# Coulomb integrals from the poles and zero of a GW self-energy

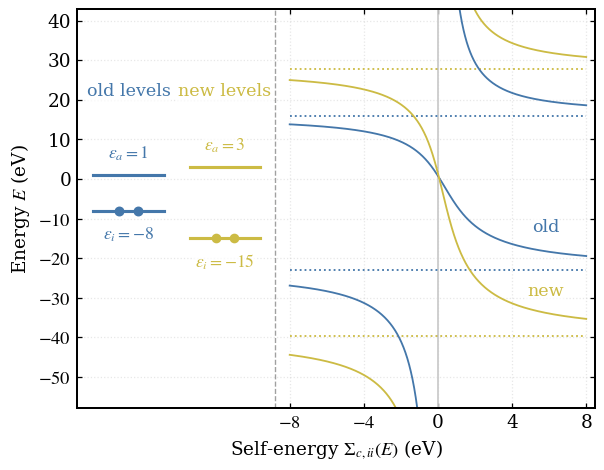

**Figure 1.** Correlation self-energy $\Sigma_{c,ii}(E)$ of the occupied orbital $i$ in a two-orbital model, evaluated with direct random-phase screening. Left: the two chosen sets of input levels, in eV; dots mark electrons. Right: the self-energy (horizontal) against energy (vertical) for the old (blue) and new (yellow) levels. Dotted lines mark its poles. The orbitals, and hence all Coulomb integrals, are the same for both sets.

Two integrals that are not printed in Fig. 1 can be recovered from the blue curve. They are $v=(ia|ia)$, the self-repulsion of the product $\phi_i\phi_a$, and $g=(ii|ia)$, which couples this product to the density $\phi_i^2$. With the level gap $\Delta=\varepsilon_a-\varepsilon_i$ and the screened excitation energy $\Omega$, the self-energy is

$$\Sigma_{c,ii}(E)=\frac{2\Delta}{\Omega}\left[\frac{g^2}{E-\varepsilon_i+\Omega}+\frac{v^2}{E-\varepsilon_a-\Omega}\right],\qquad \Omega^2=\Delta^2+4\Delta v .$$

The upper blue dotted line lies $\Omega$ above the empty blue level. This distance is about 15 eV, whereas the gap is only 9 eV. The excess gives $v=(15^2-9^2)/(4\times9)=4$ eV. The yellow levels test this value: with $\Delta=18$ eV, it predicts $\Omega=\sqrt{18^2+4\times18\times4}\approx24.7$ eV. Measured upwards from the empty yellow level and downwards from the filled one, that distance reaches the two yellow dotted lines.

The pole positions contain no information about $g$, but the zero of the self-energy does. Let $E_0$ be the energy at which the middle blue branch crosses the grey vertical line. There the two pole terms cancel, and their common prefactor drops out:

$$\frac{g^2}{v^2}=\frac{E_0-E_-}{E_+-E_0},$$

where $E_-$ and $E_+$ are the energies of the lower and upper blue dotted lines. The crossing lies above the midpoint between them, so the lower pole carries the larger weight. Inserting the three energies read from the axis gives $|g|/v\approx1.25$ and hence $|g|\approx5$ eV; the sign of $g$ is lost in the square. The curve's horizontal distance from the grey line, not used so far, provides a check. At $E=-10$ eV the two integrals give $\Sigma_{c,ii}=1.2\,(25/13-16/26)\approx1.6$ eV, which is where the blue curve meets that grid line. With the yellow levels, the same integrals give $\Sigma_{c,ii}\approx1.4$ eV at $E=-20$ eV, and the yellow curve meets that grid line there.

One pair of integrals thus accounts for both curves, although the poles move by more than 10 eV. This is the situation within eigenvalue-self-consistent GW: updating the levels shifts the poles and rescales their weights, while the integrals keep the values set by the starting orbitals.